Dear colleague,

The energy of a random alloy, averaged over the ways of placing its species on a given set of sites, equals the energy of a one-component metal of "average atoms" plus a correction set by the fluctuation of the embedding density. I will derive both parts from three premises and then evaluate the correction for a model of dilute Al in Ni.

The first premise is that the energy has the embedded-atom (EAM) form. Label the sites by i, j and the species by X, Y. Let s_iX be 1 if site i holds species X and 0 otherwise, and let r_ij be the distance between two sites. With the convention that every sum over j leaves out j = i,

E = Σ_i Σ_X s_iX F_X(ρ_i) + ½ Σ_i Σ_j Σ_X Σ_Y s_iX s_jY φ_XY(r_ij),   (1)

ρ_i = Σ_j Σ_X s_jX f_X(r_ij).   (2)

Here φ_XY = φ_YX is the pair energy, f_X is the density that an atom of species X contributes at another site, whatever that site holds, and F_X is the energy of embedding X in the density ρ. The functions f_X and φ_XY are smooth and of finite range; for a crystal I take a periodic cell wider than twice that range. Each F_X has three continuous derivatives between the smallest and the largest density that a site can receive. Primes denote derivatives.

The second premise is that the sites are occupied independently, each by species X with probability c_X, where Σ_X c_X = 1. There is thus no short-range order, and the composition is fixed in the mean. I write ⟨…⟩ for the average over these occupations.

The third premise is that the positions are the same for every occupation. They need not form a perfect lattice, so you may apply the result to a strained crystal, a surface or a defect.

I begin with the pair term. Its two sites are distinct, so independence gives ⟨s_iX s_jY⟩ = c_X c_Y. The distances are the same in every occupation and stay outside the average. The mean pair energy is therefore ½ Σ_i Σ_j φ̄(r_ij), with

φ̄(r) = Σ_X Σ_Y c_X c_Y φ_XY(r).   (3)

The density (2) is linear in the occupations, and ⟨s_jX⟩ = c_X. Its mean is

ρ̄_i = Σ_j f̄(r_ij),  with  f̄(r) = Σ_X c_X f_X(r).   (4)

In the embedding term, notice that ρ_i is built from the occupations of sites other than i. It is therefore independent of s_iX, and the average of the product factorises:

⟨Σ_X s_iX F_X(ρ_i)⟩ = Σ_X c_X ⟨F_X(ρ_i)⟩ = ⟨F̄(ρ_i)⟩,

where

F̄(ρ) = Σ_X c_X F_X(ρ).   (5)

Adding the two terms, and adding and subtracting F̄(ρ̄_i) at each site, I obtain

⟨E⟩ = E_av + Σ_i δ_i,   (6)

E_av = Σ_i F̄(ρ̄_i) + ½ Σ_i Σ_j φ̄(r_ij),   (7)

δ_i = ⟨F̄(ρ_i)⟩ − F̄(ρ̄_i).   (8)

Equation (7) is the EAM energy of a single species with the functions f̄, F̄ and φ̄. This is the average-atom potential. No approximation has entered (6). The approximation consists in dropping the δ_i, that is, in replacing the mean of a function by the function of the mean, and δ_i is the resulting error per atom, counted as the true average minus the average-atom value.

To evaluate it, write the density fluctuation as a sum over neighbours:

x_i = ρ_i − ρ̄_i = Σ_j y_ij,  y_ij = Σ_X s_jX f_X(r_ij) − f̄(r_ij).

Each y_ij has zero mean. Terms with different j are independent, so their products average to zero and ⟨x_i²⟩ = Σ_j ⟨y_ij²⟩. A site holds one species at a time, so s_jX s_jY equals s_jX for X = Y and vanishes otherwise. The square of Σ_X s_jX f_X is then Σ_X s_jX f_X², and the variance of the density is

σ_i² = ⟨x_i²⟩ = Σ_j [Σ_X c_X f_X(r_ij)² − (Σ_X c_X f_X(r_ij))²].   (9)

Taylor's theorem with the Lagrange remainder gives, for each occupation,

F̄(ρ_i) = F̄(ρ̄_i) + F̄′(ρ̄_i) x_i + ½ F̄″(ρ̄_i) x_i² + (1/6) F̄‴(ξ) x_i³,

with ξ between ρ̄_i and ρ_i. On averaging, the linear term drops out because ⟨x_i⟩ = 0, and (8) becomes

δ_i = ½ F̄″(ρ̄_i) σ_i² + R_i,  |R_i| ≤ (M_i/6) ⟨|x_i|³⟩,   (10)

where M_i is the largest |F̄‴| over the densities that site i can receive. Equations (9) and (10) give the leading error per atom. "Leading" refers to the contrast between the density functions: if every difference f_X − f̄ is multiplied by a factor ε ≤ 1 at fixed f̄, then x_i is multiplied by ε, the first term of (10) scales as ε², and the remainder is bounded by a constant times ε³.

The sign follows without expansion. If F̄″ ≥ 0 over the same densities, F̄ lies on or above its tangent, F̄(ρ_i) ≥ F̄(ρ̄_i) + F̄′(ρ̄_i) x_i, and averaging gives δ_i ≥ 0. The average-atom energy is then a lower bound on ⟨E⟩ at the given positions. By (8), δ_i vanishes if F̄ is linear or if all species contribute the same density.

Now take a binary alloy with host A and a fraction c of solute B, and put Δ_j = f_B(r_ij) − f_A(r_ij) for the site considered, whose index I drop. The bracket in (9) is (1 − c) f_A² + c f_B² − [(1 − c) f_A + c f_B]² = c(1 − c) Δ_j², so

δ = ½ F̄″(ρ̄) c(1 − c) Σ_j Δ_j² + R.   (11)

The dilute limit can be taken without expanding in Δ_j. Let the site have z neighbours within range, and let ρ_A be its density when all of them are host atoms. To first order in c, the probability of no solute among them is 1 − zc, that of a single solute at a given neighbour j is c, and two or more solutes do not contribute. Since ρ̄ = ρ_A + c Σ_j Δ_j,

⟨F̄(ρ)⟩ = F̄(ρ_A) + c Σ_j [F̄(ρ_A + Δ_j) − F̄(ρ_A)] + O(c²),

F̄(ρ̄) = F̄(ρ_A) + c F̄′(ρ_A) Σ_j Δ_j + O(c²).

Subtracting, and using F̄ = F_A + O(c), I find

δ/c → Σ_j [F_A(ρ_A + Δ_j) − F_A(ρ_A) − Δ_j F_A′(ρ_A)]  as c → 0.   (12)

Dilution therefore sends the error per atom to zero. In a crystal whose sites are all equivalent, the error per solute atom is δ/c and tends to the constant (12). If you extract an unrelaxed heat of solution for such a crystal from the average-atom potential, this is the amount you must add to it.

Local relaxations were excluded by the third premise, and they form a separate term. For each occupation, let the atoms move downhill in energy from the common positions, at fixed cell, to an energy E_rel ≤ E. With W = ⟨E − E_rel⟩, equation (6) gives

⟨E_rel⟩ = E_av + Σ_i δ_i − W,  W ≥ 0.   (13)

You cannot recover W by relaxing the average atoms. On a perfect fcc lattice every site of the one-component crystal is a centre of inversion, so the forces from E_av vanish, whereas an individual occupation lacks that symmetry. For example, let A and B share the same f and F but have different pair functions. Then every δ_i is zero, yet a host atom at a distance r from an isolated solute feels a force of magnitude |φ′_AB(r) − φ′_AA(r)|, and any nonzero force makes W positive. Equation (10) thus places no bound on W.

For the illustration I need the curvature of the embedding functions, which can be tied to elastic constants. Consider a pure, stress-free fcc crystal with energy u and volume Ω per atom. A homogeneous Lagrangian strain η changes the squared length of a neighbour vector with Cartesian components r_α from r² to r² + 2 Σ_αβ r_α η_αβ r_β, and the elastic constants are C_αβγδ = (1/Ω) ∂²u/∂η_αβ∂η_γδ. Regard f and φ as functions of r², which is linear in η. The terms containing their second derivatives then carry the product r_α r_β r_γ r_δ, which is symmetric in all four indexes, and they cancel from C₁₂ − C₄₄ = C_xxyy − C_xyxy. What remains is F″ times a product of two first derivatives ∂ρ/∂η_αβ = Σ_j f′ r_α r_β/r. By cubic symmetry these equal (1/3) Σ_j r f′ for α = β and vanish otherwise. Hence

C₁₂ − C₄₄ = (F″/Ω) [(1/3) Σ_j r f′]².   (14)

As a model of Ni-Al I assume

F_X(ρ) = −K_X √ρ,  f_X(r) = (1/12) exp[−λ(r/d_X − 1)],

with an assumed decay constant λ = 5 and assumed nearest-neighbour distances d_Ni = 0.25 nm and d_Al = 0.29 nm in the pure fcc crystals, so that Ω_X = d_X³/√2. The densities are cut off smoothly between d_Al and √2 d_Ni, so the 12 nearest neighbours supply the whole density. The prefactor makes ρ = 1 in both pure crystals, which is a further assumption. The pair functions are taken to hold each pure crystal stress-free at its spacing; they do not enter δ.

In each pure crystal F″ = K_X/4 and Σ_j r f′ = −λ, so (14) gives K_X = 36 Ω_X (C₁₂ − C₄₄)/λ². I assign to the static model crystals the compiled room-temperature values listed by Blaschke: C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa for Ni, and C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa for Al. They give K_Ni = 3.05 eV and K_Al = 4.97 eV.

Place an Al fraction c = 0.05 on a perfect fcc lattice held at the spacing d_Ni. All 12 neighbours have the same contrast, and with K̄ = (1 − c) K_Ni + c K_Al = 3.14 eV the ingredients of (11) are

Δ = (exp[λ(1 − d_Ni/d_Al)] − 1)/12 = 0.0828,

ρ̄ = 1 + 12cΔ = 1.050,

σ² = 12c(1 − c)Δ² = 0.00390,

F̄″(ρ̄) = K̄/(4ρ̄√ρ̄) = 0.731 eV.

The average-atom embedding energy is −K̄√ρ̄ = −3.22 eV per atom, and its leading error is

½ F̄″(ρ̄) σ² = 1.43 meV per atom.

You can check this against (8) directly, because the number n of Al neighbours follows the binomial distribution P_n = [12!/(n!(12 − n)!)] cⁿ (1 − c)¹²⁻ⁿ. Summing from n = 0 to 12,

δ = K̄ [√ρ̄ − Σ_n P_n √(1 + nΔ)] = 1.38 meV per atom.

The error is positive, as the convexity of −√ρ requires. The remainder is R = −0.045 meV. Its magnitude lies within the bound of (10), which is 0.083 meV with M = (3/8) K̄, the value of |F̄‴| at the smallest density ρ = 1. At infinite dilution (12) gives 12 K_Ni [1 + Δ/2 − √(1 + Δ)] = 30.1 meV per Al atom, against (3/2) K_Ni Δ² = 31.3 meV from the leading term of (11).

These numbers belong to the unrelaxed model, and they depend on the assumed relative scale of the two densities. Multiplying f_Al by a factor w and replacing F_Al(ρ) by F_Al(ρ/w) leaves every energy of pure Al unchanged but alters Δ, and at w = 0.502 both Δ and δ vanish at this spacing. To fix the size of the error for the real alloy, you therefore need data on the alloy as well as on the two pure metals.

The factor $w$ is varied in the plot, which compares the full binomial sum for δ with the leading term of (11) at c = 0.05 and the spacing d_Ni. Although neither pure metal changes, the error rises on both sides of its zero at $w$ = 0.502 and passes through 1.38 meV per atom at the assumed scale $w$ = 1. The leading term follows the full result closely near the zero and increasingly overestimates it as Δ grows positive.

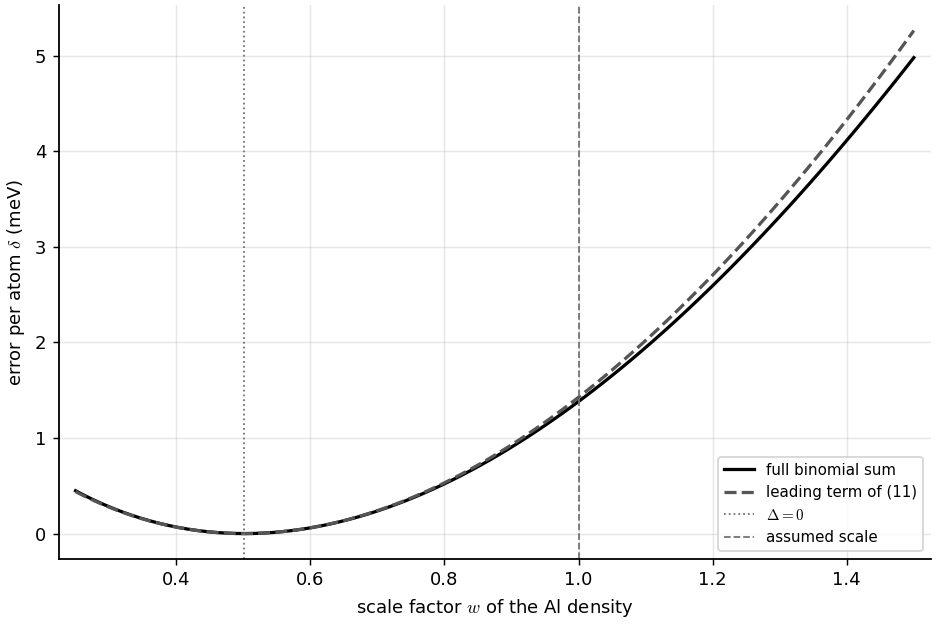

